# Stefan equation for a long imprint protrusion

**Result.** A rigid flat strip of width $s$ presses on a Newtonian film of viscosity $\eta$ that lies on a rigid flat substrate. Under a constant mean pressure $p$ the film beneath the strip thins from $h_0$ to $h_f$ in the time

$$t_S=\frac{\eta s^2}{2p}\left(\frac{1}{h_f^2}-\frac{1}{h_0^2}\right).$$

**Conventions.** The coordinate $x$ runs across the strip from its centre line, $y$ along the strip, and $z$ upward from the substrate. The film thickness under the strip is $h(t)$, and $V=-dh/dt$ is the closing speed, positive while the film thins. The pressure $P(x,t)$ is measured relative to the gas beside the strip. Its mean over the width is
$$p=\frac1s\int_{-s/2}^{s/2}P\,dx .$$
The flow $q(x)$ is the volume that passes a plane of constant $x$ per unit time and unit length in $y$, counted positive toward $+x$.

**Premises.**

- The strip is so long that nothing depends on $y$ and no melt flows along $y$.
- The strip stays parallel to the substrate, and $h\ll s$.
- The melt is incompressible and Newtonian, and it sticks to both faces.
- Inertia, gravity and surface tension are left out.
- The pressure at both edges equals that of the gas: $P(\pm s/2)=0$.

The proof takes four problems. A fifth extends the result to a changing pressure, and a sixth applies it to a nickel stamp line.

## Problem 1: flow through the gap

**Statement.** Show that a pressure gradient $\partial P/\partial x$ drives the velocity and flow

$$u(z)=\frac{1}{2\eta}\frac{\partial P}{\partial x}\,z(z-h),\qquad q=-\frac{h^3}{12\eta}\frac{\partial P}{\partial x}.$$

**Solution.** Without inertia and gravity, the balance of forces in the melt reads

$$\frac{\partial P}{\partial x}=\eta\left(\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial z^2}\right),\qquad
\frac{\partial P}{\partial z}=\eta\left(\frac{\partial^2v}{\partial x^2}+\frac{\partial^2v}{\partial z^2}\right),$$

where $v$ is the velocity along $z$. Measure $x$ in units of $s$, $z$ in units of $h$, and $u$ in units of a typical speed $U$. Incompressibility, $\partial u/\partial x+\partial v/\partial z=0$, then sets the unit of $v$ to $Uh/s$. With $\eta Us/h^2$ as the unit of pressure, the two equations become

$$\frac{\partial P}{\partial x}=\epsilon^2\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial z^2},\qquad
\frac{\partial P}{\partial z}=\epsilon^4\frac{\partial^2v}{\partial x^2}+\epsilon^2\frac{\partial^2v}{\partial z^2},\qquad \epsilon=\frac hs .$$

The premise $h\ll s$ permits dropping the terms with $\epsilon^2$ and $\epsilon^4$. Back in ordinary units, $P$ does not depend on $z$, and

$$\eta\,\frac{\partial^2u}{\partial z^2}=\frac{\partial P}{\partial x}.$$

Two integrations over $z$ give a parabola with two constants. The conditions $u(0)=0$ and $u(h)=0$ fix them and yield the stated $u(z)$. Its integral over the gap is

$$q=\frac{1}{2\eta}\frac{\partial P}{\partial x}\int_0^h(z^2-zh)\,dz
=\frac{1}{2\eta}\frac{\partial P}{\partial x}\left(\frac{h^3}{3}-\frac{h^3}{2}\right)
=-\frac{h^3}{12\eta}\frac{\partial P}{\partial x}.$$

The minus sign says that melt flows toward lower pressure.

## Problem 2: pressure under the closing strip

**Statement.** Show that a strip closing at speed $V$ produces

$$q(x)=Vx,\qquad P(x)=\frac{6\eta V}{h^3}\left(\frac{s^2}{4}-x^2\right).$$

**Solution.** Take the melt between the centre plane and the plane at $x>0$. Per unit length in $y$ its volume is $hx$, which shrinks at the rate $Vx$. By symmetry no melt crosses the centre plane, so all of the lost volume leaves through the plane at $x$. Hence $q=Vx$. For $x<0$ the same argument gives a flow toward $-x$, and the formula holds there too.

Insert this flow into the result of Problem 1:

$$Vx=-\frac{h^3}{12\eta}\frac{\partial P}{\partial x}
\quad\Longrightarrow\quad
\frac{\partial P}{\partial x}=-\frac{12\eta V}{h^3}\,x .$$

Integration from $x$ to the edge $s/2$, where $P=0$, gives

$$P(x)=\int_x^{s/2}\frac{12\eta V}{h^3}\,x'\,dx'=\frac{6\eta V}{h^3}\left(\frac{s^2}{4}-x^2\right).$$

This also vanishes at $x=-s/2$, as required.

## Problem 3: closing speed at a given pressure

**Statement.** Show that the mean pressure fixes the closing speed,

$$V=-\frac{dh}{dt}=\frac{p\,h^3}{\eta s^2},$$

that the pressure profile is $P=\tfrac32\,p\,(1-4x^2/s^2)$, and that the largest shear stress in the film is $\tau_{\max}=3ph/s$.

**Solution.** First, the force on the strip follows from $P$ alone. The downward stress that the strip exerts on the melt is $P-2\eta\,\partial v/\partial z$. On the face of the strip $u=0$ for every $x$, so $\partial u/\partial x=0$ there, and incompressibility gives $\partial v/\partial z=0$. The load per unit length is therefore $\int P\,dx=ps$.

The mean of $x^2$ over the width is $s^2/12$. The profile of Problem 2 thus has the mean

$$p=\frac{6\eta V}{h^3}\left(\frac{s^2}{4}-\frac{s^2}{12}\right)=\frac{\eta Vs^2}{h^3},$$

which is solved by the stated $V$.

Since $6\eta V/h^3=6p/s^2$, the profile becomes

$$P(x)=\frac{6p}{s^2}\left(\frac{s^2}{4}-x^2\right)=\frac{3p}{2}\left(1-\frac{4x^2}{s^2}\right).$$

Its peak, on the centre line, is $3p/2$ at every thickness.

For the shear stress, Problem 1 gives

$$\eta\frac{\partial u}{\partial z}=\frac12\frac{\partial P}{\partial x}(2z-h).$$

Its magnitude is largest at the two faces, where $|2z-h|=h$, and at the edges, where $|\partial P/\partial x|=(12p/s^2)(s/2)=6p/s$. The product is $\tau_{\max}=\tfrac12h\cdot6p/s=3ph/s$. The corresponding shear rate is $3ph/(\eta s)$, and it falls in proportion to $h$ as the film thins at constant $p$.

## Problem 4: the Stefan equation

**Statement.** Show that at constant $p$ and $\eta$ the thinning time is the $t_S$ given at the top, and that the thickness after a time $t$ is

$$h(t)=\frac{h_0}{\sqrt{1+2ph_0^2t/(\eta s^2)}} .$$

**Solution.** Separate the variables in the speed law of Problem 3:

$$dt=-\frac{\eta s^2}{p}\,\frac{dh}{h^3}.$$

Integrate from $h_0$ down to $h_f$ and use the minus sign to exchange the limits:

$$t_S=\frac{\eta s^2}{p}\int_{h_f}^{h_0}\frac{dh}{h^3}
=\frac{\eta s^2}{2p}\left(\frac1{h_f^2}-\frac1{h_0^2}\right).$$

Replacing $h_f$ by $h(t)$ and $t_S$ by $t$, then solving for $h(t)$, gives the second formula.

Three consequences follow.

1. **A residual layer remains.** The formula for $h(t)$ is positive at every finite time. Within the premises, the strip does not reach the substrate.
2. **Width counts twice at fixed pressure, three times at fixed load.** At fixed $p$, $t_S\propto s^2$. If instead the load per unit length $f=ps$ is fixed, then $t_S\propto s^3/f$.
3. **The last halving dominates.** Going on from $h_f$ to $h_f/2$ takes
$$\frac{\eta s^2}{2p}\left(\frac{4}{h_f^2}-\frac1{h_f^2}\right)=\frac{3\eta s^2}{2ph_f^2}.$$
This is more than three times the time spent between $h_0$ and $h_f$, because that time is less than $\eta s^2/(2ph_f^2)$.

## Problem 5: pressure ramp

**Statement.** Let $p$ and $\eta$ change with time. Show that

$$\int_0^t\frac{p(t')}{\eta(t')}\,dt'=\frac{s^2}{2}\left(\frac1{h_f^2}-\frac1{h_0^2}\right).$$

Then let $\eta$ be constant while the pressure rises linearly from zero to $p_1$ during a time $t_r$ and stays at $p_1$ afterwards. With $t_S$ calculated for $p_1$, show that the target is reached at

$$t=t_S+\frac{t_r}{2}\quad\text{if } t_S\ge\frac{t_r}{2},\qquad
t=\sqrt{2t_rt_S}\quad\text{if } t_S\le\frac{t_r}{2}.$$

**Solution.** The derivation of the speed law uses the momentary values of $p$ and $\eta$, so it still holds at each instant when both depend on time alone. It gives

$$\frac{d}{dt}\frac1{h^2}=-\frac{2}{h^3}\frac{dh}{dt}=\frac{2p(t)}{\eta(t)s^2}.$$

Integration over time yields the first statement.

For constant $\eta$ the condition becomes $\int_0^tp\,dt'=p_1t_S$. If the target is reached after the ramp,

$$\int_0^tp\,dt'=\frac{p_1t_r}{2}+p_1(t-t_r)=p_1\left(t-\frac{t_r}{2}\right),$$

so $t=t_S+t_r/2$. This is consistent with $t\ge t_r$ when $t_S\ge t_r/2$.

If the target is reached during the ramp, the integral is $p_1t^2/(2t_r)$. Setting it equal to $p_1t_S$ gives $t=\sqrt{2t_rt_S}$, which is at most $t_r$ when $t_S\le t_r/2$. The two formulas agree at $t_S=t_r/2$.

## Problem 6: a nickel stamp line on polycarbonate

**Statement.** A long nickel stamp line of width $s=$ 2000 nm and height $H=$ 300 nm is pressed into a film of thickness $h_0=$ 200 nm. The mean pressure on the face of the line is $p=$ 10 MPa, and the target is $h_f=$ 20 nm. The heated polycarbonate is represented by a Newtonian model melt with an assumed viscosity of 10000 Pa s. All times, speeds and shear rates below belong to this model.

Find:

- (a) the pressing time and its course,
- (b) the load, the closing speeds and the largest shear rate,
- (c) the time with a linear pressure ramp of 2 s,
- (d) the cavity width needed to hold the displaced melt without becoming full, and the pressure averaged over the stamp,
- (e) the elastic shortening of the nickel line.

**Solution.**

**(a) Pressing time.** The Stefan equation gives $t_S=$ 4.95 s. The same equation, with other end thicknesses, gives the course:

| Thickness reached (nm) | Time from the start (s) |
|---|---|
| 100 | 0.150 |
| 50 | 0.750 |
| 20 | 4.95 |
| 10 | 19.9 |

The last row shows the third consequence of Problem 4: halving the target thickness adds 15 s, more than three times $t_S$.

How strongly does the width of the line affect the time to reach the target? The plot shows $h(t)$ from Problem 4 for widths of 1000 nm, 2000 nm and 4000 nm, with $h_0=$ 200 nm, $p=$ 10 MPa and $\eta=$ 10000 Pa s held fixed. Each doubling of the width makes the film take four times as long to reach the target.

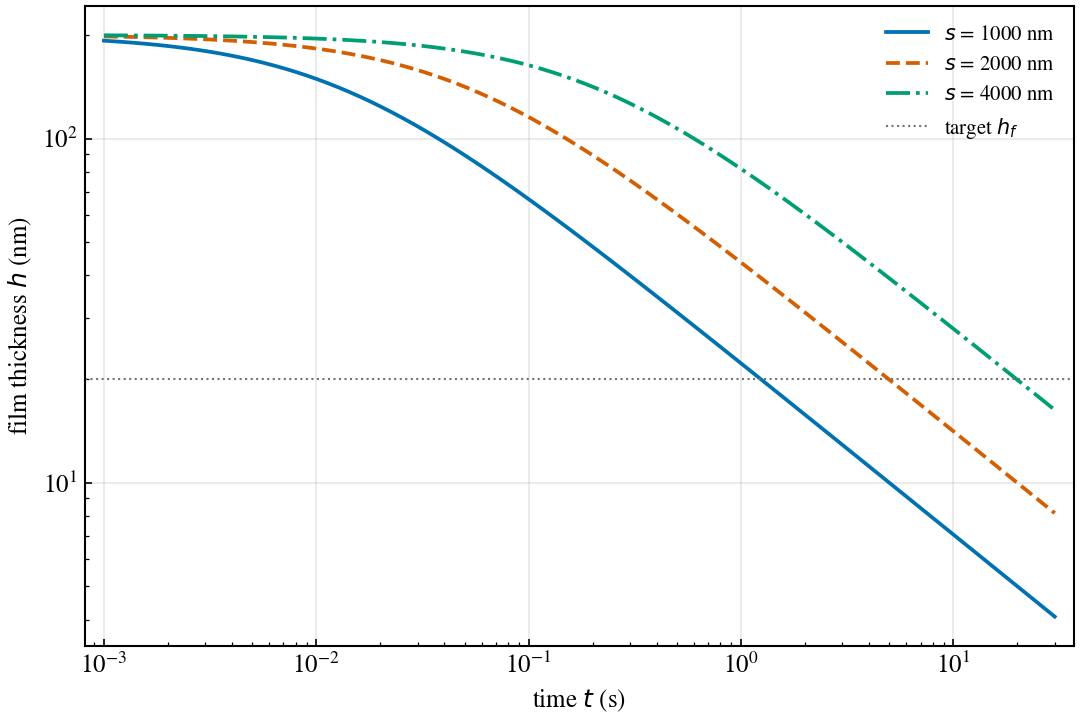

The neglected terms in the force balance carry the factor $(h/s)^2$, which is 0.0100 at the start and 1.00 × 10⁻⁴ at the target.

**(b) Load, speeds and shear rate.** The load per unit length is $ps=$ 20 N/m, and the peak pressure is $3p/2=$ 15 MPa. The speed law gives $V=$ 2000 nm/s at $h_0$ and 2 nm/s at $h_f$. The ratio of the speeds is $(h_0/h_f)^3$.

The largest shear rate occurs at the start, at the edges of the line: $3ph_0/(\eta s)=$ 300 s⁻¹. The calculated time therefore presupposes a constant viscosity up to this rate.

**(c) Ramp.** Here $t_S$ exceeds $t_r/2$, so the target is reached after the ramp. The total time is $t_S+t_r/2=$ 5.95 s.

**(d) Cavity and press.** Let the line be one of a periodic row, with a vented cavity of width $b$ between neighbouring lines. The film in the cavity also starts at $h_0$. At the target, the cavity ceiling stands at the height $h_f+H$ above the substrate. The cavity must hold its own melt and the melt displaced by one line without becoming full:

$$b(h_f+H)>bh_0+s(h_0-h_f)
\quad\Longrightarrow\quad
b>\frac{s(h_0-h_f)}{H-(h_0-h_f)} .$$

The division requires $H>h_0-h_f$, which holds here. The width must exceed 3000 nm. This volume condition is necessary for the edge premise $P(\pm s/2)=0$, since a full cavity leaves no gas beside the line.

Choose $b=$ 6000 nm, which satisfies it. With the cavities at gas pressure, the lines carry the whole load. The pressure averaged over the full period is then

$$p_{\text{press}}=\frac{ps}{s+b},$$

or 2.50 MPa. The Stefan equation takes $p$, the mean on the face of the line, and not this average.

**(e) Shortening of the line.** Let the cube axes of the nickel lie along $x$, $y$ and $z$, and let the line carry a uniform stress $\sigma_{zz}=-p$ with stress-free sides, $\sigma_{xx}=0$. Let the strain along $y$ be zero. Hooke's law for a cubic crystal then reads

$$0=C_{11}\varepsilon_{xx}+C_{12}\varepsilon_{zz},\qquad
-p=C_{12}\varepsilon_{xx}+C_{11}\varepsilon_{zz}.$$

Eliminating $\varepsilon_{xx}$ gives the shortening

$$\delta=-H\varepsilon_{zz}=\frac{pHC_{11}}{C_{11}^2-C_{12}^2}.$$

The model line is given the room-temperature constants $C_{11}=$ 248.1 GPa and $C_{12}=$ 154.9 GPa (compiled values, Blaschke). The result is $\delta=$ 0.0198 nm, a fraction 9.91 × 10⁻⁴ of the target thickness. In this uniform-stress model $\delta$ does not depend on the film thickness $h$. At constant $p$ it stays constant, so the face of the line moves at the same speed as its base, and the shortening does not change the thinning law.